**Student:** Titanium touches GeTe at an electrode. How does the drive $-\Delta G$ of

$$\mathrm{Ti+2\,GeTe\to TiTe_2+2\,Ge}$$

respond if I heat the contact, amorphise the GeTe or lower the titanium activity?

**Lecturer:** Take a model at given temperature and pressure with just these four phases, each of fixed composition, without interface or strain energy. The tie lines Ti–GeTe and TiTe₂–Ge cross at the atomic fractions $(x_\mathrm{Ti},x_\mathrm{Ge},x_\mathrm{Te})=(1/5,2/5,2/5)$, the composition of either side of the reaction. By conservation of atoms, any mixture there consists of a fraction $\xi$ of products and $1-\xi$ of reactants. Each side has five atoms, so the Gibbs energy per atom is

$$g(\xi)=g(0)+\xi\,\frac{\Delta G}{5},\qquad \Delta G=G_\mathrm{TiTe_2}-2G_\mathrm{GeTe}.$$

Each $G$ is a formation energy per formula unit, zero for the pure crystalline elements. Since $g$ is linear, its minimum lies at an end: negative $\Delta G$ selects TiTe₂–Ge, positive $\Delta G$ selects Ti–GeTe.

**Student:** That gives no sign without numbers.

**Lecturer:** Write $G=H-TS$ and assume constant model values: $H$ = −0.4 eV and $S$ = −0.05 meV/K for GeTe, −2.0 eV and −0.3 meV/K for TiTe₂. Then $\Delta S$ = −0.20 meV/K, and at 500 K the baseline is $\Delta G_0$ = -1.10 eV. TiTe₂–Ge wins in this model. Now predict the changes.

**Student:** Heating must strengthen the drive.

**Lecturer:** The shift in $\Delta G$ is $-\Delta S\,\Delta T$. Our products have less entropy than the reactants, so heating weakens the drive.

**Student:** Amorphising should do nothing. The compositions stay, so the crossing stays.

**Lecturer:** The crossing stays, but the reactants' Gibbs energy rises. Give amorphous GeTe an assumed excess $\delta$ = 0.1 eV per atom and keep the products crystalline. Four atoms carry that excess, so the shift is $-4\delta$: a stronger drive.

**Student:** And diluted titanium? Surely whatever is there still reacts.

**Lecturer:** Let the electrode be a reservoir of titanium at activity $a$ relative to the pure metal, its other constituents inert. The chemical potential of titanium changes by $k_BT\ln a$. One atom is consumed, so

$$\Delta G=\Delta G_0-k_BT\ln a.$$

Each tenfold dilution of the activity costs 0.099 eV of drive. The sign reverses at $a^*=\exp(\Delta G_0/k_BT)$ = 8.2 × 10⁻¹²; below that, GeTe and the electrode coexist.

The reaction Gibbs energy $\Delta G$ is plotted against the titanium activity for crystalline GeTe at 500 K, for the same contact heated to 700 K, and for amorphous GeTe at 500 K; the products win wherever a line lies below zero. Amorphising lowers the line by $4\delta$ and moves the sign reversal from $a^*$ down to $a$ = 7.6 × 10⁻¹⁶. Heating changes little at $a=1$, but it steepens the line, so the sign already reverses at $a$ = 2.3 × 10⁻⁸.

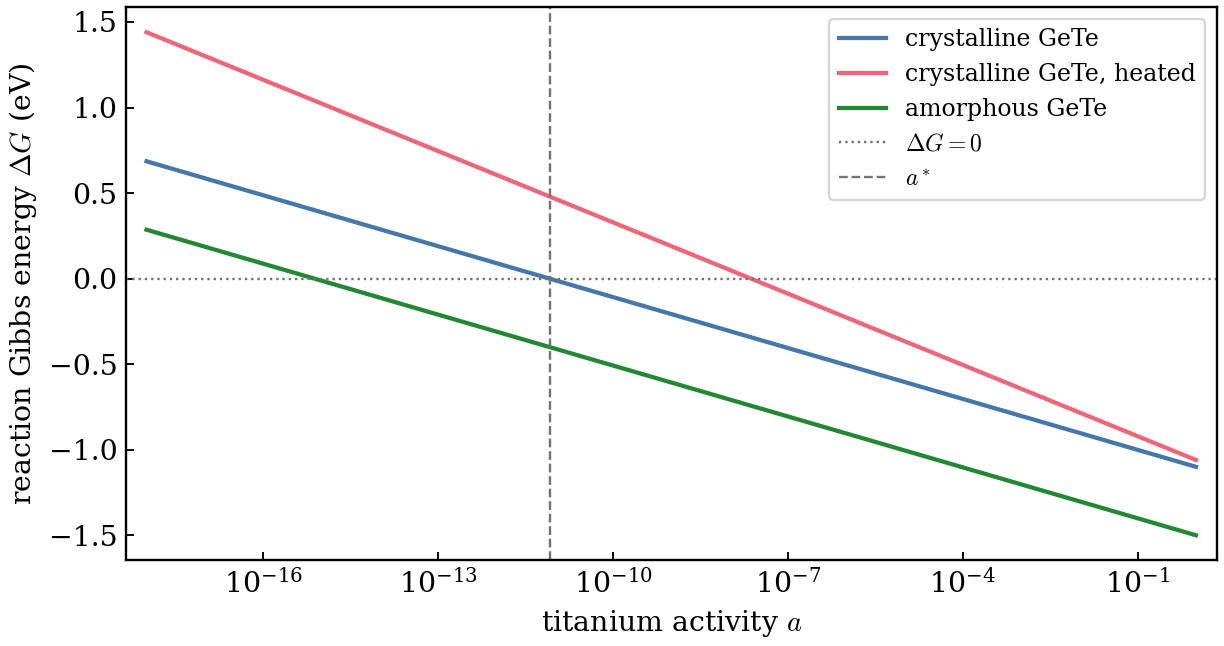

Calculating one change at a time gives:

| Change | Shift (eV) | New $\Delta G$ (eV) | Favoured side |
|---|---|---|---|
| Heat to 700 K | +0.04 | -1.06 | products |
| Amorphise GeTe | -0.40 | -1.50 | products |
| $a$ = 0.001 | +0.30 | -0.80 | products |
| $a$ = 10⁻¹⁵ | +1.49 | +0.39 | reactants |

**Student:** So the negative baseline proves that TiTe₂–Ge is stable?

**Lecturer:** Among these four phases, yes. Admit a fifth, TiGe₂, and the line TiGe₂–GeTe crosses our winner at $(1/7,4/7,2/7)$. The balanced reaction is

$$\mathrm{TiTe_2+4\,Ge\to TiGe_2+2\,GeTe},$$

with Gibbs energy $G_\mathrm{TiGe_2}-\Delta G_0$ under baseline conditions. If $G_\mathrm{TiGe_2}$ lies below -1.10 eV, TiTe₂–Ge is eliminated in its turn.